Dear colleague,

For a Gaussian distribution of barriers, a given prefactor and a given temperature, the mean and the spread of the barriers confine the conductivity of a film to an interval, and the arrangement of the barriers in space decides where in that interval it lies. I derive both statements below as a worked problem, for a model of amorphous InZnO with a small barrier spread.

\section*{The problem}

Take a film that fills the box $0<x<L$, $0<y<W$, $0<z<t$, with length $L=50\ \mu\mathrm{m}$, width $W=200\ \mu\mathrm{m}$ and thickness $t=50\ \mathrm{nm}$. Two contacts without resistance cover the end faces. The one at $x=0$ is held at the potential $V=0.1\ \mathrm{V}$, the one at $x=L$ at zero, and no current crosses the other four faces. The temperature $T$ is uniform, the current is steady, and Ohm's law holds at each point with the scalar conductivity
\begin{equation}
\sigma(\mathbf r)=\sigma_0\exp\left[-\frac{\phi(\mathbf r)}{k_BT}\right].
\label{eq:local}
\end{equation}
Here $k_B$ is Boltzmann's constant and $\phi$ is the local barrier height, an energy. Its values are distributed over the volume with the Gaussian density
\begin{equation}
P(\phi)=\frac{1}{\sqrt{2\pi}\,s}\exp\left[-\frac{(\phi-\phi_0)^2}{2s^2}\right].
\label{eq:gauss}
\end{equation}
For the model I assume the round values $\sigma_0=100\ \mathrm{S/cm}$, $\phi_0=60\ \mathrm{meV}$ and $s=10\ \mathrm{meV}$, so the numbers that follow belong to this model and not to a measured material.

I make three further premises. Equation~\eqref{eq:local} applies to every value of $\phi$, the tails of the distribution included. Neither $\sigma_0$ nor the pattern $\phi(\mathbf r)$ depends on temperature or voltage. Finally, the film contains so many independent regions that the volume average of a function of $\phi$ may be replaced by its average over $P$; this is the large-sample limit.

With $I$ the current through the film, define the effective conductivity by
\begin{equation}
\sigma_{\mathrm{eff}}=\frac{j_0}{E_0},\qquad
j_0=\frac{I}{Wt},\qquad E_0=\frac{V}{L}.
\label{eq:def}
\end{equation}
Your tasks are these.

\begin{enumerate}
\item[(a)] Find upper and lower bounds on $\sigma_{\mathrm{eff}}$ that hold for any arrangement of the barriers.
\item[(b)] Evaluate the bounds and the corresponding currents at 300, 200 and 150 K. Above what temperature do they guarantee that $\sigma_{\mathrm{eff}}$ differs by less than 10 percent from the conductivity of a film with the uniform barrier $\phi_0$?
\item[(c)] Decide whether the distribution $P$ alone permits narrower bounds.
\item[(d)] Find $\sigma_{\mathrm{eff}}$ for an isotropic pattern to second order in the spread.
\item[(e)] A second film has the same dimensions, $\sigma_0$ and $s$, but an unknown mean barrier. Take a made-up reading of $12\ \mu\mathrm{A}$ at 300 K and the same voltage. What does it tell you about the mean barrier? What spread would you infer from the temperature dependence if you treated the upper bound as an equality?
\end{enumerate}

\section*{Solution}

\subsection*{(a) The bounds}

Write $\langle\cdots\rangle$ for the volume average, $u$ for the potential, $\mathbf E=-\nabla u$ for the field and $\mathbf j=\sigma\mathbf E$ for the current density. In the steady state $\nabla\cdot\mathbf j=0$.

I begin with an identity. Let $v$ be any potential that takes the prescribed values on the contacts. Let $\mathbf J$ be any divergence-free current density that carries the total current $I$ from one contact to the other and does not cross the remaining faces. The two need not be related by Ohm's law. Since $\mathbf J\cdot\nabla v=\nabla\cdot(v\mathbf J)$, the divergence theorem turns the volume integral into a surface integral. The side faces contribute nothing because the normal current vanishes there, and the contact at $x=L$ contributes nothing because $v=0$ there. With $\mathbf n$ the outward normal, the contact at $x=0$ leaves
\begin{equation}
\langle-\mathbf J\cdot\nabla v\rangle
=-\frac{1}{LWt}\oint v\,\mathbf J\cdot\mathbf n\,dA
=\frac{VI}{LWt}=j_0E_0 .
\label{eq:identity}
\end{equation}
Both the true potential and the linear one, $V-E_0x$, qualify as $v$. Both the true current density and the uniform one, $j_0\hat{\mathbf x}$, qualify as $\mathbf J$. Pairing the true current with the true potential, the true current with the linear potential, and the uniform current with the true potential gives, in that order,
\begin{equation}
\langle\mathbf j\cdot\mathbf E\rangle=j_0E_0,\qquad
\langle j_x\rangle=j_0,\qquad
\langle E_x\rangle=E_0 .
\label{eq:three}
\end{equation}

Now measure how far the true field departs from a uniform one, using the positive weight $\sigma$. Expanding the square and inserting Eqs.~\eqref{eq:three} and~\eqref{eq:def}, you find
\begin{equation}
\begin{aligned}
\langle\sigma|\mathbf E-E_0\hat{\mathbf x}|^2\rangle
&=\langle\mathbf j\cdot\mathbf E\rangle-2E_0\langle j_x\rangle+E_0^2\langle\sigma\rangle\\
&=E_0^2\left(\langle\sigma\rangle-\sigma_{\mathrm{eff}}\right).
\end{aligned}
\label{eq:upper}
\end{equation}
The same step for the current density, with the weight $1/\sigma$, gives
\begin{equation}
\begin{aligned}
\langle\sigma^{-1}|\mathbf j-j_0\hat{\mathbf x}|^2\rangle
&=\langle\mathbf j\cdot\mathbf E\rangle-2j_0\langle E_x\rangle+j_0^2\langle\sigma^{-1}\rangle\\
&=j_0^2\left(\langle\sigma^{-1}\rangle-\sigma_{\mathrm{eff}}^{-1}\right).
\end{aligned}
\label{eq:lower}
\end{equation}
Neither left-hand side can be negative. The effective conductivity therefore lies between the harmonic and the arithmetic mean of the local one, which are the Wiener bounds:
\begin{equation}
\langle\sigma^{-1}\rangle^{-1}\le\sigma_{\mathrm{eff}}\le\langle\sigma\rangle .
\label{eq:wiener}
\end{equation}
The upper bound is reached when the field is uniform, and the lower bound when the current density is uniform.

To evaluate the two means, put $\phi=\phi_0+s\xi$, so that $\xi$ is Gaussian with zero mean and unit variance. Then
\begin{equation}
\sigma=\sigma_g e^{-\eta\xi},\qquad
\sigma_g=\sigma_0e^{-\phi_0/k_BT},\qquad
\eta=\frac{s}{k_BT}.
\label{eq:scaled}
\end{equation}
The conductivity $\sigma_g$ is that of a film with the uniform barrier $\phi_0$, and $\eta$ is the dimensionless spread. Completing the square, $-\xi^2/2\pm\eta\xi=-(\xi\mp\eta)^2/2+\eta^2/2$, gives for either sign
\begin{equation}
\langle e^{\pm\eta\xi}\rangle
=\frac{1}{\sqrt{2\pi}}\int_{-\infty}^{\infty}e^{-\xi^2/2\pm\eta\xi}\,d\xi
=e^{\eta^2/2}.
\label{eq:moment}
\end{equation}
Hence $\langle\sigma\rangle=\sigma_g e^{\eta^2/2}$ and $\langle\sigma^{-1}\rangle=\sigma_g^{-1}e^{\eta^2/2}$, and Eq.~\eqref{eq:wiener} becomes
\begin{equation}
\sigma_-\le\sigma_{\mathrm{eff}}\le\sigma_+,\qquad
\sigma_\pm=\sigma_0\exp\left[-\frac{\phi_0}{k_BT}\pm\frac{s^2}{2(k_BT)^2}\right].
\label{eq:bounds}
\end{equation}
No expansion in $\eta$ was made, so under the stated premises these bounds hold for any spread. Their geometric mean is $\sigma_g$. Their ratio, $\sigma_+/\sigma_-=e^{\eta^2}$, is independent of $\sigma_0$ and $\phi_0$.

\subsection*{(b) The numbers}

At 300 K the thermal energy is $k_BT=25.85\ \mathrm{meV}$, so that
\begin{equation}
\frac{\phi_0}{k_BT}=\frac{60\ \mathrm{meV}}{25.85\ \mathrm{meV}}=2.321,\qquad
\eta=\frac{10\ \mathrm{meV}}{25.85\ \mathrm{meV}}=0.387.
\end{equation}
The uniform film would have
\begin{equation}
\sigma_g=100\ \mathrm{S/cm}\times e^{-2.321}=9.82\ \mathrm{S/cm}.
\end{equation}
Dividing and multiplying by $e^{\eta^2/2}=1.078$ gives
\begin{equation}
9.11\ \mathrm{S/cm}\le\sigma_{\mathrm{eff}}\le 10.6\ \mathrm{S/cm}.
\end{equation}
The mean field is $E_0=V/L=20\ \mathrm{V/cm}$, so $j_0=\sigma_{\mathrm{eff}}E_0$ lies between $182$ and $212\ \mathrm{A/cm^2}$. The cross-section is $Wt=10\ \mu\mathrm{m}^2$, and the limiting currents $I_\pm=\sigma_\pm E_0Wt$ are
\begin{equation}
I_-=18.2\ \mu\mathrm{A},\qquad I_+=21.2\ \mu\mathrm{A}.
\end{equation}
The same steps at the other two temperatures complete the table.

\begin{center}
\begin{tabular}{lccc}
\hline
$T$ (K) & 300 & 200 & 150 \\
\hline
$k_BT$ (meV) & 25.85 & 17.23 & 12.93 \\
$\eta$ & 0.387 & 0.580 & 0.774 \\
$\sigma_-$ (S/cm) & 9.11 & 2.60 & 0.715 \\
$\sigma_g$ (S/cm) & 9.82 & 3.08 & 0.964 \\
$\sigma_+$ (S/cm) & 10.6 & 3.64 & 1.30 \\
$\sigma_+/\sigma_-$ & 1.16 & 1.40 & 1.82 \\
$I_-$ ($\mu$A) & 18.2 & 5.20 & 1.43 \\
$I_+$ ($\mu$A) & 21.2 & 7.28 & 2.60 \\
\hline
\end{tabular}
\end{center}

The spread is small in the sense that $\eta<1$ in all three columns. As you cool the film, the logarithm of the ratio of the bounds grows as $1/T^2$.

For a relative tolerance $\delta$, the condition $e^{\eta^2/2}<1+\delta$ keeps $\sigma_+$ below $(1+\delta)\sigma_g$. It also keeps $\sigma_-$ above $(1-\delta)\sigma_g$, because $1/(1+\delta)>1-\delta$. Solving for the temperature, with $\delta$ equal to 10 percent, gives
\begin{equation}
T>T_*=\frac{s}{k_B\sqrt{2\ln(1+\delta)}}=266\ \mathrm{K}.
\end{equation}
You thus have the guarantee at 300 K, but not at the two lower temperatures.

\subsection*{(c) The bounds cannot be narrowed}

I construct a family of patterns that share the distribution~\eqref{eq:gauss} and cover the whole interval. Let $f(x)$ and $g(y)$ each have Gaussian-distributed values with zero mean and unit variance, and take
\begin{equation}
\xi=\sqrt{p}\,f(x)+\sqrt{1-p}\,g(y),\qquad 0\le p\le1 .
\end{equation}
In a volume average $x$ and $y$ vary independently, so $\xi$ is Gaussian with unit variance for every $p$. The conductivity factorizes as $\sigma=\sigma_g\,a(x)\,b(y)$, with $a=e^{-\eta\sqrt p\,f}$ and $b=e^{-\eta\sqrt{1-p}\,g}$. For a constant $C$, consider
\begin{equation}
\mathbf E=\frac{C}{a(x)}\,\hat{\mathbf x},\qquad
\mathbf j=\sigma_gC\,b(y)\,\hat{\mathbf x}.
\end{equation}
This field derives from a potential that depends on $x$ alone, so the contacts are equipotentials. The current density obeys Ohm's law, has no divergence and does not cross the side faces. The pair therefore solves the problem once $C$ is fixed by $E_0=C\langle a^{-1}\rangle$. Since $j_0=\sigma_gC\langle b\rangle$, Eq.~\eqref{eq:moment}, with $\eta$ replaced by $\eta\sqrt{1-p}$ and by $\eta\sqrt p$, gives
\begin{equation}
\sigma_{\mathrm{eff}}=\sigma_g\frac{\langle b\rangle}{\langle a^{-1}\rangle}
=\sigma_g\exp\left[\left(\tfrac12-p\right)\eta^2\right].
\label{eq:family}
\end{equation}
At $p=0$ the film consists of strips that run along the current and conduct in parallel, and $\sigma_{\mathrm{eff}}=\sigma_+$. At $p=1$ it consists of slabs that the current crosses in series, and $\sigma_{\mathrm{eff}}=\sigma_-$. Intermediate values of $p$ give every conductivity in between. To narrow the interval you need information beyond $P$.

\subsection*{(d) An isotropic pattern}

Hold an arbitrary pattern $\xi(\mathbf r)$ fixed and expand in $\eta$, writing $u=V-E_0x+\eta u_1+\cdots$ and $\sigma=\sigma_g(1-\eta\xi+\cdots)$. At first order, $\nabla\cdot(\sigma\nabla u)=0$ becomes
\begin{equation}
\nabla^2u_1=-E_0\,\frac{\partial\xi}{\partial x},
\label{eq:poisson}
\end{equation}
with $u_1=0$ on the contacts and zero normal derivative on the other faces. Expand the pattern in the cosine modes of the box,
\begin{equation}
\xi=\sum_{\mathbf q}c_{\mathbf q}\cos(q_xx)\cos(q_yy)\cos(q_zz),
\end{equation}
where $q_x$, $q_y$ and $q_z$ are non-negative integer multiples of $\pi/L$, $\pi/W$ and $\pi/t$. The term $\mathbf q=0$ is absent because $\langle\xi\rangle=0$. The solution of Eq.~\eqref{eq:poisson} that meets the boundary conditions is
\begin{equation}
u_1=-E_0\sum_{\mathbf q}c_{\mathbf q}\frac{q_x}{q^2}\sin(q_xx)\cos(q_yy)\cos(q_zz).
\end{equation}
Let $w_{\mathbf q}$ be the mean square of the term $\mathbf q$ in $\xi$. The modes are orthogonal, so these weights add up to $\langle\xi^2\rangle=1$. An integration by parts then gives
\begin{equation}
\langle|\nabla u_1|^2\rangle=-\langle u_1\nabla^2u_1\rangle=\gamma E_0^2,\qquad
\gamma=\sum_{\mathbf q}w_{\mathbf q}\frac{q_x^2}{q^2},
\end{equation}
and $0\le\gamma\le1$. To second order, the left-hand side of Eq.~\eqref{eq:upper} is $\sigma_g\eta^2\gamma E_0^2$, while $\langle\sigma\rangle=\sigma_g(1+\eta^2/2)$. To this order, therefore,
\begin{equation}
\sigma_{\mathrm{eff}}=\sigma_g\left[1+\left(\tfrac12-\gamma\right)\eta^2\right].
\label{eq:second}
\end{equation}
For the patterns of part (c), the modes along $x$ carry the weight $p$, so $\gamma=p$ and Eq.~\eqref{eq:second} agrees with the expansion of Eq.~\eqref{eq:family}.

The sum that defines $\gamma$ and its two counterparts with $q_y^2$ and $q_z^2$ add up to one. For a pattern that is isotropic in three dimensions, on a scale much finer than the thickness, the three sums are equal and $\gamma=1/3$. At 300 K the second-order result is then
\begin{equation}
\sigma_{\mathrm{eff}}=\sigma_g\left(1+\frac{\eta^2}{6}\right)=10.1\ \mathrm{S/cm},
\end{equation}
which corresponds to a current of $20.1\ \mu\mathrm{A}$. At this order the gain over $\sigma_g$ is one third of that given by the upper bound. If instead the pattern is constant through the thickness and isotropic in the plane, then $\gamma=1/2$ and the second-order term vanishes.

The interval between the bounds widens ever faster as you cool the film, while the isotropic patterns stay much closer to $\sigma_g$. The figure shows $\sigma_{\mathrm{eff}}/\sigma_g$ against temperature for $s=10\ \mathrm{meV}$, with the bounds exact and the two isotropic results taken to second order in $\eta$. The upper bound crosses the tolerance of part (b), 10 percent above $\sigma_g$, at $T_*=266\ \mathrm{K}$.

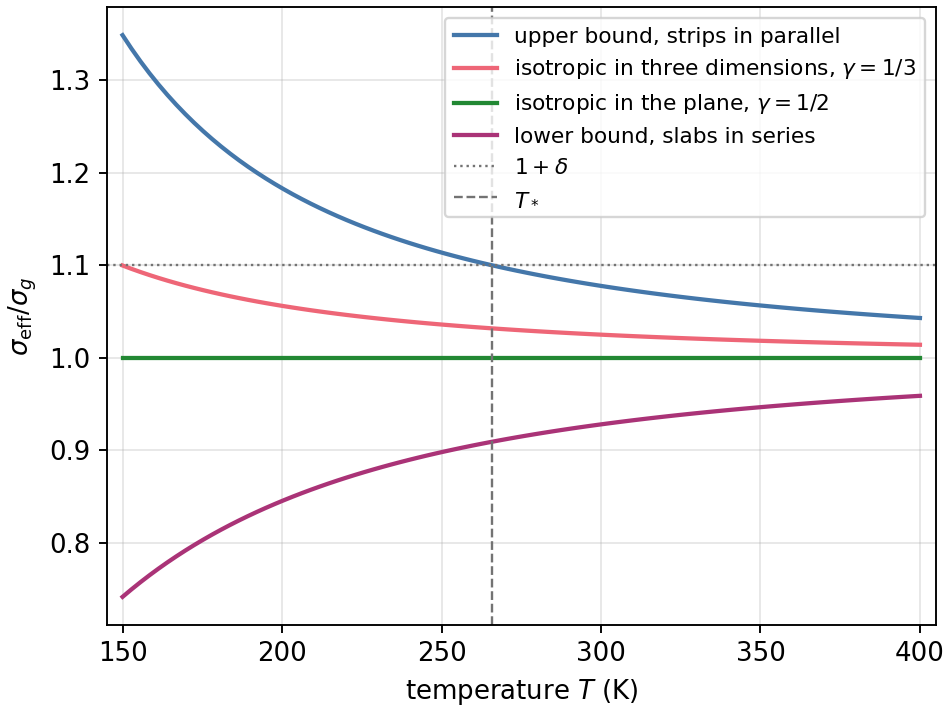

\subsection*{(e) Interpreting the reading}

By Eq.~\eqref{eq:def}, the second film has
\begin{equation}
\sigma_{\mathrm{eff}}=\frac{12\ \mu\mathrm{A}}{10\ \mu\mathrm{m}^2\times 20\ \mathrm{V/cm}}=6\ \mathrm{S/cm}.
\end{equation}
A uniform film of this conductivity would have the barrier $\phi_{\mathrm{eff}}=k_BT\ln(\sigma_0/\sigma_{\mathrm{eff}})=72.7\ \mathrm{meV}$. Taking logarithms in Eq.~\eqref{eq:bounds} and solving for the mean barrier gives
\begin{equation}
\phi_{\mathrm{eff}}-\frac{s^2}{2k_BT}\le\phi_0\le\phi_{\mathrm{eff}}+\frac{s^2}{2k_BT}.
\end{equation}
With $s^2/2k_BT=1.93\ \mathrm{meV}$, your reading places $\phi_0$ between 70.8 and 74.7 meV. By part (c), each value in this range is compatible with the reading. Setting $\sigma_{\mathrm{eff}}=\sigma_+$ selects the largest of them.

For the temperature dependence, put $\beta=1/k_BT$. Through second order in $\beta$, Eq.~\eqref{eq:second} reads
\begin{equation}
\ln\frac{\sigma_{\mathrm{eff}}}{\sigma_0}=-\phi_0\beta+\tfrac12(1-2\gamma)s^2\beta^2 .
\end{equation}
The upper bound, written with an apparent spread $s_{\mathrm{app}}$, has the form $-\phi_0\beta+s_{\mathrm{app}}^2\beta^2/2$. Matching the coefficients gives
\begin{equation}
s_{\mathrm{app}}=s\sqrt{1-2\gamma},\qquad \gamma\le\tfrac12 .
\end{equation}
For $\gamma>1/2$ the quadratic term is negative and no real $s_{\mathrm{app}}$ matches it. To this order, the curvature of your Arrhenius plot thus measures the product $(1-2\gamma)s^2$. From the same true spread of 10 meV you would infer 10 meV for strips along the current, $s/\sqrt3=5.77\ \mathrm{meV}$ for a pattern isotropic in three dimensions, and zero for a pattern that is isotropic in the plane and constant through the thickness.